Dear Marta,

You asked how far the branch point of the virtual gap states can be trusted in a wide-gap ionic crystal such as ZnS. I examine one assumption, that two plane waves suffice, and work out what changes when it is dropped.

THE TWO-WAVE RESULT

Take one dimension, the free-electron mass m, and a local potential with the single reciprocal-lattice vector g:

V(z) = V_g exp(igz) + V_g* exp(−igz).

The part of V(z) that is even about the origin makes V_g real, and the odd part adds an imaginary component. With the origin midway between a cation plane and an anion plane, the odd part expresses their difference. Shifting the origin removes the phase of V_g, so ionicity enters through |V_g| = √(V_even² + V_odd²).

In the gap put k = g/2 + iq with q > 0, so that the amplitude decays as exp(−qz) into the crystal. Two plane waves give

E = (ħ²/2m)(g²/4 − q²) ± √(|V_g|² − (ħ²gq/2m)²).

A real energy requires q ≤ q₀ = 2m|V_g|/(ħ²g). At q₀ the two signs meet, at an energy ħ²q₀²/2m below midgap. This is the branch point. States below it connect to the valence edge and are counted as donor-like. States above it connect to the conduction edge and are counted as acceptor-like.

WHERE THE ASSUMPTION ENTERS

Measure energies in G = ħ²g²/2m and wave vectors in g:

v = |V_g|/G, s = q/g, E = G(1/4 + η).

The amplitudes c_n of the plane waves with wave vector k + ng obey

[(n + 1/2 + is)² − 1/4 − η] c_n + v(c_(n−1) + c_(n+1)) = 0.

The two-wave result keeps c_0 and c_−1 and sets all others to zero. The condition is then (η + s²)² + s² = v², with its branch point at s = v and η = −v².

THE FIRST CORRECTION

Now keep c_1 and c_−2 as well. Their equations give

c_1 = −v c_0/D, c_−2 = −v c_−1/D*, with D = a + 3is and a = 2 − s² − η.

Inserting these into the equations for c_0 and c_−1 gives, for real s and η,

R² + T² = v²,
R = η + s² + v²a/|D|²,
T = s(1 + 3v²/|D|²).

I expand for small v. Near the branch point s is of order v and η of order v².

Step 1, the peak. The decay constant is largest where ds/dη = 0, that is, where R ∂R/∂η + T ∂T/∂η = 0. To leading order ∂R/∂η = 1, T = v and ∂T/∂η = 3v³/4, so R = −3v⁴/4. Then R² is of order v⁸, and T = v to the order needed. With |D|² = 4 to leading order,

s_max = v(1 − 3v²/4).

Step 2, the energy of the branch point. Solve the definition of R for η:

η = R − s² − v²a/|D|².

Here s² = v² − 3v⁴/2. With η = −3v²/2 to leading order, a = 2 + v²/2 and |D|² = 4 + 11v², so v²a/|D|² = v²/2 − 5v⁴/4. The sum is

η_branch = −3v²/2 + 2v⁴.

Step 3, midgap. At s = 0 the condition becomes η + v²/(2 − η) = ±v. Its solutions near zero are the band edges,

η = ±v − v²/2 ∓ v³/4,

with no term in v⁴. Midgap therefore lies at −v²/2, and the gap is 2|V_g|(1 − v²/4).

The next waves, c_2 and c_−3, replace D by D − v²/6 to leading order. This lowers both edges and the branch point by the same v⁴/24, which cancels in their separation. It changes s_max at order v⁵.

Back in ordinary units:

q_max = q₀(1 − 3v²/4)
depth below midgap = (ħ²q₀²/2m)(1 − 2v²)

The outer waves thus make the states at the branch point decay more slowly, and they move the branch point towards midgap. The relation "depth = ħ²q_max²/2m" also changes: its right-hand side acquires the factor 1 − v²/2.

AT A GIVEN GAP

You would start from a gap E_g rather than from V_g. Define γ = E_g/(2G) = v(1 − v²/4), so that v = γ(1 + γ²/4) to this order. Substitution gives

q_max = gγ(1 − γ²/2)
depth = Gγ²(1 − 3γ²/2)

The factors in front are the two-wave results with |V_g| set to half the gap. Part of the correction has been absorbed into the gap.

HOW LARGE IT IS

For a model crystal of the ZnS kind I assume a period of 0.3 nm along the surface normal, an even part of V_g of 1.2 eV and an odd, ionic part of 1.6 eV. The sizes below belong to this model and are not measured properties of ZnS.

These parameters give |V_g| = 2.00 eV, G = 16.7 eV and v = 0.120. The gap is 3.986 eV. At fixed V_g:

Two waves: q_max = 2.506 nm⁻¹, depth = 239.3 meV
With first correction: q_max = 2.479 nm⁻¹, depth = 232.5 meV
Eight waves, solved numerically: q_max = 2.481 nm⁻¹, depth = 232.8 meV

The eight waves are n = −4 to 3. The first correction lowers q_max by 1.07 percent and the depth by 2.86 percent. Both corrections scale as v², hence as V_even² + V_odd², and the ionic part supplies 64 percent of that sum.

Steps 1 to 3, which give the first correction to q_max and to the depth, are plotted against V_odd beside the eight-wave solution, each quantity divided by its two-wave value, with the period held at 0.3 nm and V_even at 1.2 eV. Both quantities fall further below the two-wave result as V_odd grows, the depth more than q_max. The first correction follows the eight-wave curves closely at small V_odd and drops below them towards large V_odd, where it overstates the reduction.

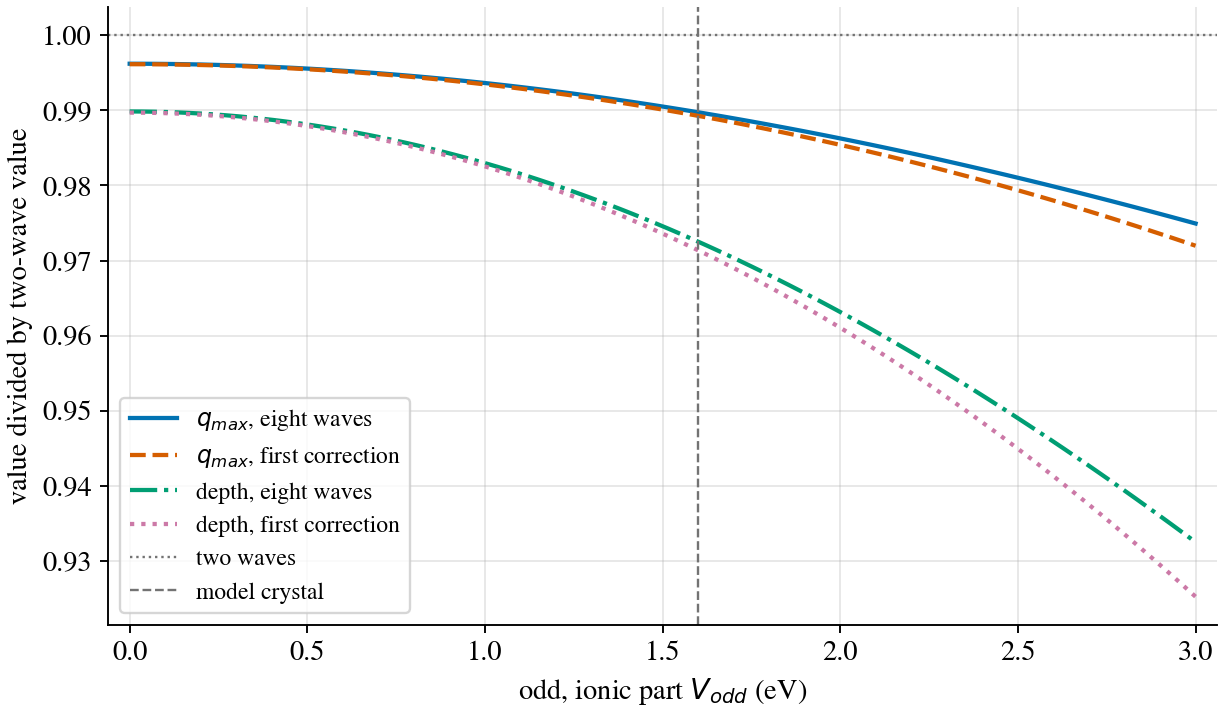

For your band bending, suppose that the surface Fermi level is pinned at the branch point and that the gap and the bulk Fermi level are given. The distance from the conduction edge down to the branch point is E_g/2 plus the depth. The correction shortens it by 3γ⁴G/2 = 5.07 meV, and an upward band bending on n-type material decreases by the same amount. At 300 K this is less than a quarter of kT. In this model, then, the two-wave assumption can stand if you need the band bending to within a quarter of kT.

Jonas